Dear colleague,

A mask that multiplies each orbital after every time step acts as an absorbing potential, and the pieces it cuts off, added with the proper phases, give the photoelectron distribution you record. I derive both statements, bound the error of the second, and then apply them to a model of aligned N₂.

## Premises

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with electron charge $-1$ and fixed nuclei. The laser is treated in the dipole approximation and the velocity gauge. Its electric field is $-d\mathbf A/dt$, and $\mathbf A$ vanishes before $t=0$ and after the pulse. The normalised Kohn–Sham orbitals $\varphi_j$, with occupations $f_j$, obey

$$
i\,\partial_t\varphi_j=H\varphi_j,\qquad H=H_V+V(\mathbf r,t),\qquad H_V=\tfrac12\boldsymbol\Pi^2, \tag{1}
$$

where $\boldsymbol\Pi=-i\nabla+\mathbf A(t)$. I assume that $\rho=\sum_j f_j|\varphi_j|^2$ is the electron density.

The potential $V$ is the real, local sum of the nuclear, Hartree and exchange-correlation terms. I take it as a given function of position and time, the same with and without the mask, so that (1) is linear and the index $j$ can be dropped until it is needed. The unitary propagators of $H$ and $H_V$ are $U(t,t')$ and $U_V(t,t')$. The symbol $\|\cdot\|$ denotes the $L^2$ norm, and Fourier transforms are $\tilde g(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}g(\mathbf r)\,d^3r$.

The mask is a real function with $0<M_{\min}\le M(\mathbf r)\le1$ and $M=1$ in a sphere $r\le a$ around the molecule. Put $t_n=n\Delta t$ and $U_n=U(t_n,t_{n-1})$. Starting from $\psi_0=\varphi(0)$, each step propagates the orbital and divides it into a kept part and a removed piece:

$$
\psi_n=M\,U_n\psi_{n-1},\qquad \eta_n=(1-M)\,U_n\psi_{n-1}. \tag{2}
$$

## The mask as a potential

Because $M$ is positive and at most one, it defines a bounded, non-negative function

$$
\boxed{W(\mathbf r)=-\frac{\ln M(\mathbf r)}{\Delta t}},\qquad M=e^{-W\Delta t}. \tag{3}
$$

Add the term $-iW\Delta t/\tau_0$ to $H$ for a short time $\tau_0$ at $t_n$. The exponent of the propagator over this interval is $-iH\tau_0-W\Delta t$, so the propagator tends to $M$ as $\tau_0\to0$. The masked evolution is therefore the evolution under $H-iW\Delta t\sum_n\delta(t-t_n)$, a train of absorbing kicks whose time average is $-iW$.

To compare it with the steady potential $-iW$, I hold $W$ fixed as $\Delta t\to0$ and assume that $W$, $V$, $\mathbf A$ and the orbital are smooth enough for expansions through third order in $\Delta t$. With $H$ evaluated at the middle of the step, the propagators of $H$ and $H-iW$ are $e^{-iH\Delta t}$ and $e^{-i(H-iW)\Delta t}$, each up to $O(\Delta t^3)$.

For two operators $X$ and $Y$, the products $e^Xe^Y$ and $e^{X+Y}$ agree through first order. Their second-order terms are $\tfrac12X^2+XY+\tfrac12Y^2$ and $\tfrac12(X+Y)^2$, which differ by $\tfrac12[X,Y]$. Setting $X=-W\Delta t$ and $Y=-iH\Delta t$ gives

$$
\begin{aligned}
MU_n-e^{-i(H-iW)\Delta t}&=\tfrac i2\Delta t^2\,[W,H]+O(\Delta t^3)\\
&=-\tfrac14\Delta t^2\,(\nabla W\cdot\boldsymbol\Pi+\boldsymbol\Pi\cdot\nabla W)+O(\Delta t^3).
\end{aligned} \tag{4}
$$

The second line uses $[W,V]=0$ and $[W,\boldsymbol\Pi]=i\nabla W$.

Neither evolution increases the norm: the mask obeys $M\le1$, and under $H-iW$ one has $d\|\psi\|^2/dt=-2\langle\psi|W|\psi\rangle$. The errors of successive steps therefore at most add. A fixed time $t$ contains $t/\Delta t$ steps, so the masked orbital and the orbital in the steady potential differ by $O(\Delta t)$.

Inside the sphere the agreement is one order higher. The second-order term of $e^{X/2}e^Ye^{X/2}$ is $\tfrac12(X+Y)^2$, so the symmetric step $B_n=M^{1/2}U_nM^{1/2}$ differs from the steady one by $O(\Delta t^3)$. Regrouping the factors in (2) gives

$$
\psi_N=M^{1/2}\,B_N\cdots B_1\,M^{-1/2}\psi_0 .
$$

If the initial orbital is confined to $r\le a$, the factor $M^{-1/2}$ leaves it unchanged. The factor $M^{1/2}$ equals one in the same region, so there the two evolutions agree up to $O(\Delta t^2)$.

By (3), a mask specifies an absorber together with its time step. If you halve the step and keep $M$, you double $W$. To keep $W$ when the step changes to $\Delta t'$, you must replace $M$ by $M^{\Delta t'/\Delta t}$.

## Propagating the removed pieces

The two parts in (2) add up to $U_n\psi_{n-1}$. After one step, then, $\varphi(t_1)=\psi_1+\eta_1$. Applying $U_2$ and splitting $U_2\psi_1$ gives $\varphi(t_2)=\psi_2+\eta_2+U_2\eta_1$. By induction,

$$
\varphi(t_N)=\psi_N+\sum_{n=1}^N U(t_N,t_n)\,\eta_n . \tag{5}
$$

This identity holds for any step length and any admissible mask.

The splitting method replaces $U$ in this sum by $U_V$. It thereby defines the outer wave

$$
\chi(t)=\sum_{t_n\le t}U_V(t,t_n)\,\eta_n . \tag{6}
$$

Since $\mathbf A$ does not depend on position, $H_V$ acts in momentum space as multiplication by $\tfrac12[\mathbf k+\mathbf A(t)]^2$. Each Fourier component then obeys a first-order equation in time, whose solution shows that $U_V(t,t')$ multiplies it by $e^{-i[S(\mathbf k,t)-S(\mathbf k,t')]}$. Here $S$ is the Volkov phase,

$$
S(\mathbf k,t)=\frac12\int_0^t[\mathbf k+\mathbf A(s)]^2\,ds .
$$

The transform of (6) at the final time is consequently

$$
\tilde\chi(\mathbf k,t_N)=e^{-iS(\mathbf k,t_N)}\,b(\mathbf k),\qquad
b(\mathbf k)=\sum_{n=1}^N e^{iS(\mathbf k,t_n)}\,\tilde\eta_n(\mathbf k). \tag{7}
$$

The phase in $b$ refers every piece back to a common time, and the prefactor drops out of the modulus.

To find the error of replacing $U$ by $U_V$, differentiate $U(t,s)U_V(s,t')$ with respect to $s$. The result is $iU(t,s)(H-H_V)U_V(s,t')$, and $H-H_V=V$. Integration from $t'$ to $t$ gives

$$
U(t,t')-U_V(t,t')=-i\int_{t'}^{t}U(t,s)\,V(s)\,U_V(s,t')\,ds .
$$

Apply this to each $\eta_n$ with $t'=t_n$ and sum. At a given $s$, the pieces already removed add up to $\chi(s)$, so (5) and (6) yield

$$
\varphi(t_N)-\psi_N-\chi(t_N)=-i\int_0^{t_N}U(t_N,s)\,V(s)\,\chi(s)\,ds . \tag{8}
$$

Because $U$ is unitary, the norm of this difference is at most

$$
\epsilon=\int_0^{t_N}\|V(s)\chi(s)\|\,ds . \tag{9}
$$

The replacement makes no error if $V\chi=0$ at all times. It is not sufficient that $V$ vanish where the pieces are cut, because (8) contains each piece at every later time. A potential tail in the outer region contributes to $\epsilon$, and so does any part of $\chi$ that spreads or is driven back to the molecule.

## The distribution at your detector

I take $t_N$ after the pulse and assume that each orbital then has the form $\varphi=\beta+\xi$. The bound part $\beta$ stays localised at the molecule, and the emitted part $\xi$ moves freely from then on. After a further flight time $\tau$, the free propagator gives

$$
\xi(\mathbf r,\tau)=(2\pi i\tau)^{-3/2}\int e^{i|\mathbf r-\mathbf r'|^2/2\tau}\,\xi(\mathbf r')\,d^3r' .
$$

At $\mathbf r=\mathbf k\tau$ the phase is $k^2\tau/2-\mathbf k\cdot\mathbf r'+r'^2/2\tau$. Its last term vanishes as $\tau\to\infty$, so $\tau^3|\xi(\mathbf k\tau,\tau)|^2\to|\tilde\xi(\mathbf k)|^2$. Electrons with velocities in $d^3k$ occupy the volume $\tau^3d^3k$, which moves away from the bound part. Counting them with the density $\rho$ gives the time-of-flight distribution

$$
P_0(\mathbf k)=\sum_jf_j\,|\tilde\xi_j(\mathbf k)|^2 .
$$

It has no cross terms between orbitals, because $\rho$ has none. Substituting the outer wave (7) for the emitted part gives the working formula

$$
\boxed{P(\mathbf k)=\sum_jf_j\left|\sum_{n=1}^Ne^{iS(\mathbf k,t_n)}\,\tilde\eta_{j,n}(\mathbf k)\right|^2},\qquad
\frac{dY}{d\Omega}=\int_0^\infty P(\mathbf k)\,k^2\,dk , \tag{10}
$$

where $Y$ is the number of electrons collected per molecule.

Its error follows from $\xi-\chi=(\varphi-\psi_N-\chi)+(\psi_N-\beta)$. By (9) and the triangle inequality,

$$
\|\xi-\chi\|\le D,\qquad D=\epsilon+\|\psi_N-\beta\| .
$$

Any two complex numbers obey $\big||x|^2-|y|^2\big|\le|x-y|\,(2|y|+|x-y|)$. Taking $x=\tilde\xi$ and $y=\tilde\chi$, integrating, and using the Cauchy–Schwarz inequality and Parseval's theorem, I obtain

$$
\int|P_0-P|\,d^3k\le\sum_jf_j\,D_j\,\big(2\|b_j\|+D_j\big). \tag{11}
$$

Thus $P=P_0$ when two conditions hold: the outer wave does not overlap the potential, and the mask has reduced each orbital to its bound part.

In (10) the orbitals add as probabilities, but the time steps add as amplitudes. To see what the second rule secures, note that $1-M\le W\Delta t$ implies $\|\eta_n\|\le W_{\max}\Delta t$. Squaring each piece separately would give a yield per orbital of

$$
\sum_n\|\eta_n\|^2\le W_{\max}^2\,t_N\,\Delta t ,
$$

which vanishes as $\Delta t\to0$ at fixed $W$ and $t_N$. In the same limit $\eta_n=W\psi\,\Delta t+O(\Delta t^2)$, and the sum of amplitudes becomes

$$
b(\mathbf k)=\int_0^{t_N}e^{iS(\mathbf k,t)}\,\widetilde{W\psi}(\mathbf k,t)\,dt ,
$$

with $\psi$ evolving under $H-iW$. The term that absorbs the inner wave is thus the source of the outer one.

## A model of aligned N₂

All parameters and emission patterns below are assumed, so the results belong to the model. Two centres lie on the polarisation axis, $R=$ 2 bohr apart, and $\theta$ is the angle from that axis. There are two channels:

- A $\sigma$ orbital emits $Y_\sigma=$ 0.2 electrons per molecule at speed $v_\sigma=$ 1.0, a kinetic energy of 13.6 eV.
- A pair of $\pi$ orbitals emits $Y_\pi=$ 0.1 electrons at speed $v_\pi=$ 0.9, a kinetic energy of 11.0 eV.

The yields include the occupations. The centres emit in phase, so their path difference contributes the amplitude factor $2\cos(\tfrac12vR\cos\theta)$. For the amplitude from one centre I assume $\cos\theta$ in the $\sigma$ channel, and $\cos\theta\sin\theta$ times the cosine or sine of the azimuth in the $\pi$ pair. Adding the squares within the pair removes the azimuth and leaves the patterns

$$
G_\sigma=C_\sigma\cos^2\theta\,\cos^2(\tfrac12v_\sigma R\cos\theta),\qquad
G_\pi=C_\pi\cos^2\theta\,\sin^2\theta\,\cos^2(\tfrac12v_\pi R\cos\theta).
$$

Normalising each to one over the sphere gives $C_\sigma=$ 0.451 and $C_\pi=$ 0.851.

For the passage through the mask I assume that the pulse is over, that $V=0$ for $r>a$, and that the bound parts stay inside $r<a$, where the emitted waves start. I drop the centrifugal term, identify the direction of $\mathbf k$ with that of $\mathbf r$, and replace $k^2/2$ by its tangent at $k=v$. Apart from a common phase, each radial wave $r\xi$ then moves rigidly outward at speed $v$. Nothing returns, so $\epsilon=0$ in this model.

The absorber is

$$
W=W_0\sin^2\frac{\pi(r-a)}{d}\quad\text{for }a<r<a+d ,
$$

and zero elsewhere. I take $W_0=$ 0.5 hartree, $d=$ 18 bohr and $\Delta t=$ 0.2 atomic units. By (3), the mask dips to $M_{\min}=$ 0.905. The final time is chosen after the waves have crossed the shell.

Each point of a wave meets the mask $L=d/(v\Delta t)$ times, which is 90 times for $\sigma$ and 100 times for $\pi$. Call the values it meets $M_1,\dots,M_L$. The phase in (7) shifts every piece back to the common time, so the $n$th cut contributes the original amplitude at that point multiplied by

$$
w_n=(1-M_n)\prod_{m<n}M_m .
$$

The sum telescopes:

$$
\sum_{n=1}^Lw_n=1-T,\qquad T=\prod_{n=1}^LM_n=\exp\!\left(-\frac{W_0d}{2v}\right).
$$

The last step uses the fact that $L\ge2$ equally spaced values of $\sin^2$ over one period sum to $L/2$, whatever their offset. The surviving amplitude $T$ equals $\exp(-\int W\,dr/v)$, the value for the steady potential. Since $T$ is the same for every point of the wave, (10) becomes

$$
\frac{dY}{d\Omega}=Y_\sigma(1-T_\sigma)^2G_\sigma(\theta)+Y_\pi(1-T_\pi)^2G_\pi(\theta),
$$

with $T_\sigma=$ 0.0111 and $T_\pi=$ 0.00674. The table gives the two terms, their sum, and the emitted distribution $Y_\sigma G_\sigma+Y_\pi G_\pi$, in electrons per molecule and steradian.

| $\theta$ | $\sigma$ term | $\pi$ term | Collected | Emitted |
|---|---|---|---|---|
| $0$ | 0.0258 | 0 | 0.0258 | 0.0264 |
| $\pi/6$ | 0.0278 | 0.00796 | 0.0358 | 0.0365 |
| $\pi/4$ | 0.0255 | 0.0136 | 0.0391 | 0.0398 |
| $\pi/3$ | 0.0170 | 0.0128 | 0.0298 | 0.0303 |
| $\pi/2$ | 0 | 0 | 0 | 0 |

The two-centre factor makes the $\sigma$ term larger at $\theta=\pi/6$ than on the axis. The spherical mask preserves the shape of each channel and scales it by $(1-T)^2$, which is 97.8% for $\sigma$ and 98.7% for $\pi$. Squaring the pieces separately would instead give the factor $\sum_nw_n^2\le(1-M_{\min})\sum_nw_n$, and so less than 9.52% of either yield.

The absorbed fraction of the probability is $1-T^2$, or 99.988% of the $\sigma$ wave, yet the collected $\sigma$ yield falls short by $2T-T^2$, or 2.21%. With $D=T\|\xi\|$ and $\|b\|=(1-T)\|\xi\|$, this shortfall equals the bound (11). The accuracy of the model's angular distribution is therefore set by the amplitude $T$ that survives the mask, which is larger than the surviving probability $T^2$.

The shortfall $2T-T^2$ of the collected yield is compared with the surviving probability $T^2$ in the figure, where I vary $W_0$ at fixed $d=$ 18 bohr, $v_\sigma=$ 1.0 and $v_\pi=$ 0.9. Once $T$ is small, the shortfall is close to $2T$ and falls with only half the slope of $T^2$ on the logarithmic scale, so the gap widens as the absorber grows stronger. Both quantities are smaller for the slower $\pi$ wave, which spends longer in the shell.

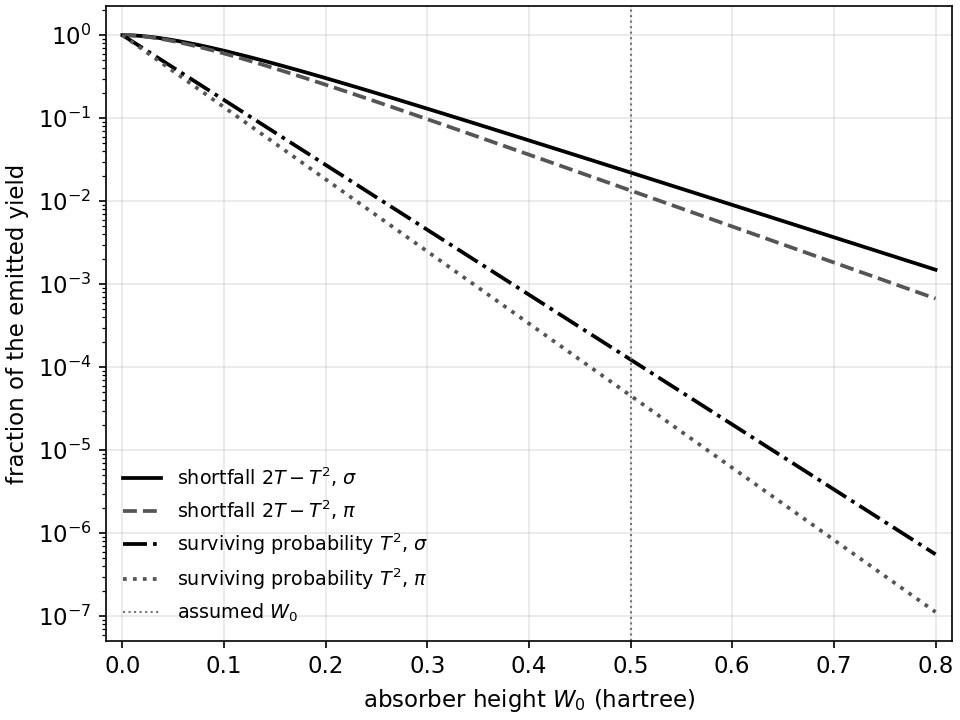

